Suppose you need the 6p1/2 wave of a very heavy ion close to its nucleus, and you want to save work by reusing a p1/2 wave already computed for a deeper shell, multiplied by a constant. How far out may you trust the copy? The figure shows solutions of the Dirac equation for a single electron around a point nucleus of charge $Z=82$, that of lead. Panel (a) gives the large component $g$ of each normalized wave; panel (b) divides each wave by its own value at 0.001 bohr.

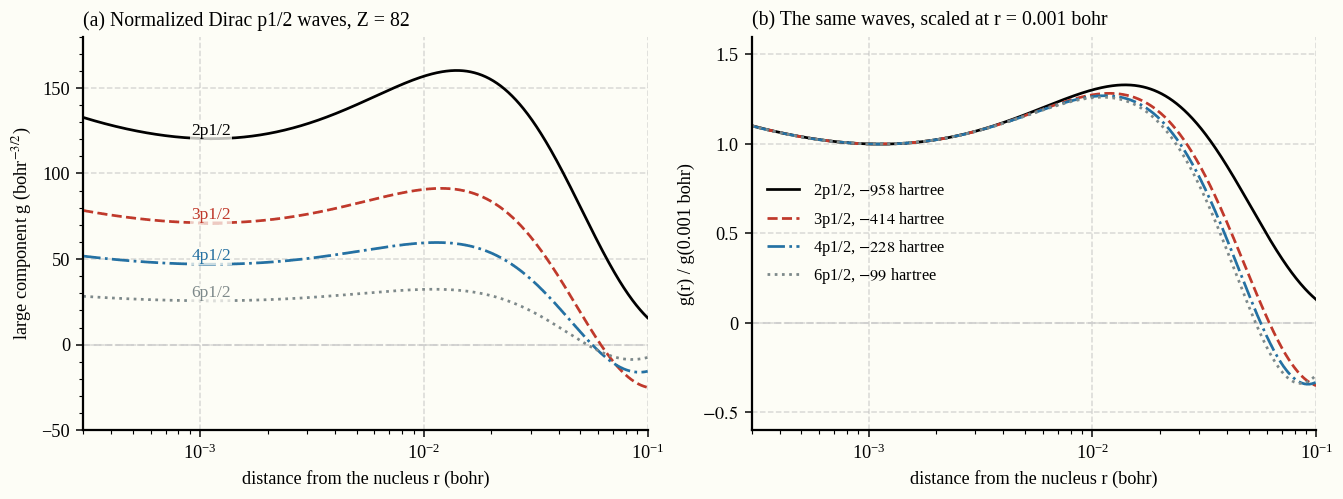

The multiplier comes from panel (a): divide the height of the grey curve at 0.001 bohr by that of the black one. Panel (b) shows how long this one number is enough. Let the tolerance be 5%, and compare black with grey at the 0.01 bohr mark, then at the next small tick, 0.02 bohr. The first position passes and the second fails, so a 2p1/2 copy should be cut off near 0.01 bohr.

Why does it work at all, when the two energies differ by $958-99=859$ hartree? The radial equation contains the energy $\varepsilon$ only in the combination $\varepsilon-V$, with $V=-Z/r$. At 0.01 bohr, $Z/r=8200$ hartree, so exchanging one energy for the other alters this combination by only about a tenth. Closer in, the change is smaller still. All four waves also start from the nucleus with the same power of $r$, so they have had little opportunity to separate.

If your copy must reach 0.02 bohr, change the source. There $Z/r$ has fallen to 4100 hartree, and 859 hartree is about a fifth of it. The 4p1/2 energy, however, is only 129 hartree from that of 6p1/2, about 3%. Check the blue curve against the grey at that tick: it meets the tolerance. Choose the radius first; it tells you how closely the energy must match.